# Prediction: the same holes from twice the photons

In this Poisson model of a 40 nm pitch contact array, resist clears where a disk of 5 nm radius absorbs at least $n=400$ photons. A hole is missing if its central disk stays closed, and neighbours merge if the disk midway between them opens. Suppose a less sensitive resist needs $n=800$, with image, blur and absorption unchanged. What happens to each panel?

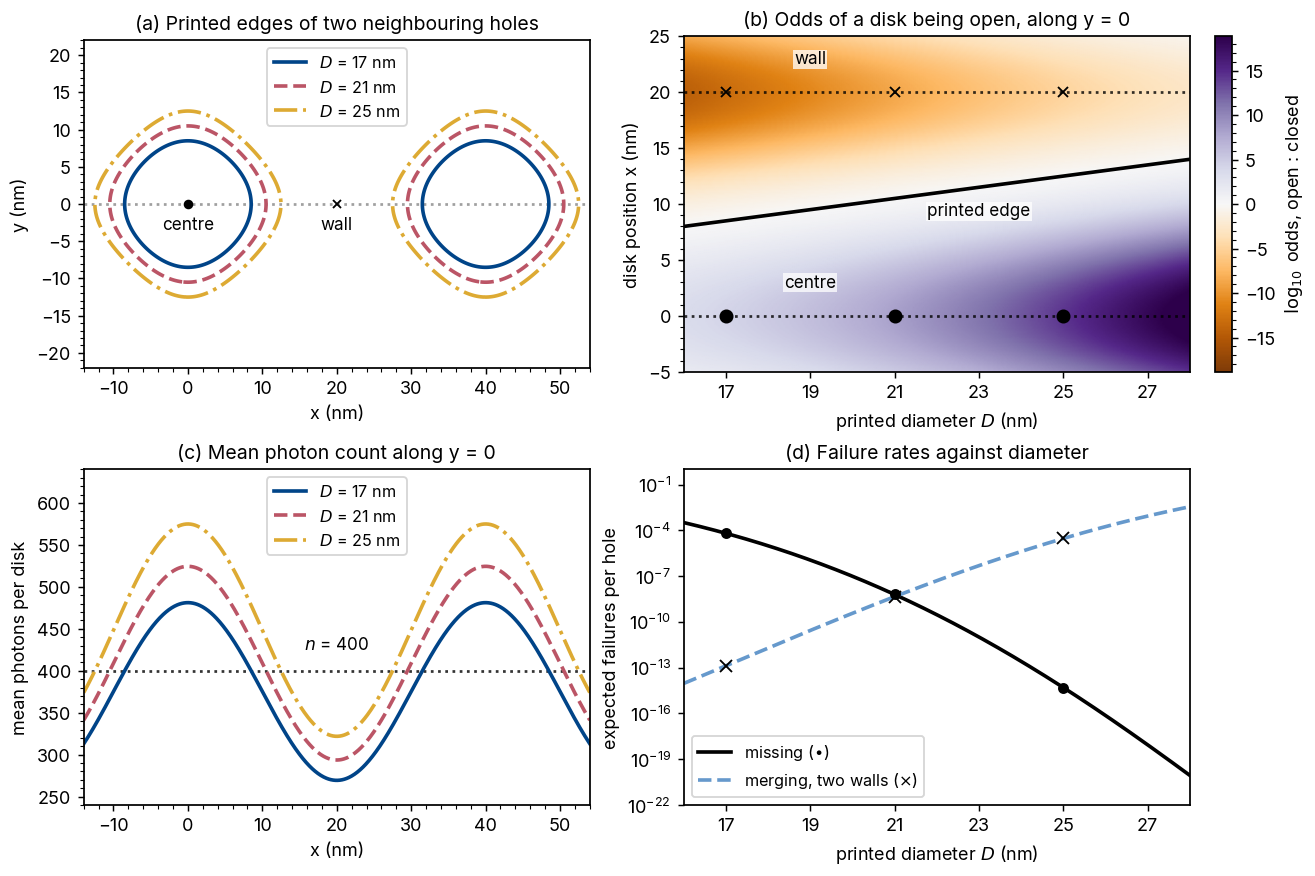

## What stays and what moves

Doubling the dose doubles every curve in (c) along with its threshold line. The crossings stay put, so the contours in (a) are identical.

Panel (d) changes strongly. At fixed diameter, each Poisson tail varies as $e^{-n\varphi}/\sqrt n$, where $\varphi$ depends only on the ratio of mean count to threshold. Doubling $n$ therefore squares each rate, apart from a prefactor:

- missing: $\sqrt{\pi n}\,(A-n)/n\approx 11$
- merging, two walls: $\sqrt{\pi n}\,(n-B)/(2n)\approx 5$

Here $n=400$, and $A$ and $B$ are the peak and trough of the dashed curve in (c).

Now read the exponent where the two curves in (d) cross, double it, and add back a little under one decade. **Predicted: the new crossing lies between $10^{-16}$ and $10^{-15}$.** Because missing gains the larger prefactor, the crossing also shifts to larger diameter, but only by about 0.1 nm. Both curves become about twice as steep on the logarithmic scale.

## Microscope and defect count

Microscopy at known dose shows that the new resist needs twice the dose for the same mean diameter, but not why. A resist that still needed 400 photons but absorbed half the fraction would need the same doubled dose, yet leave (d) unchanged. Defect counts separate the two: at matched diameter, the ratio of new to old logarithmic slopes gives approximately the ratio of photon thresholds, 2 for the higher threshold and 1 for the weaker absorber.

The absolute rates belong to the single-disk criterion. Judging whole holes and connected paths can make failures far rarer and move the best diameter.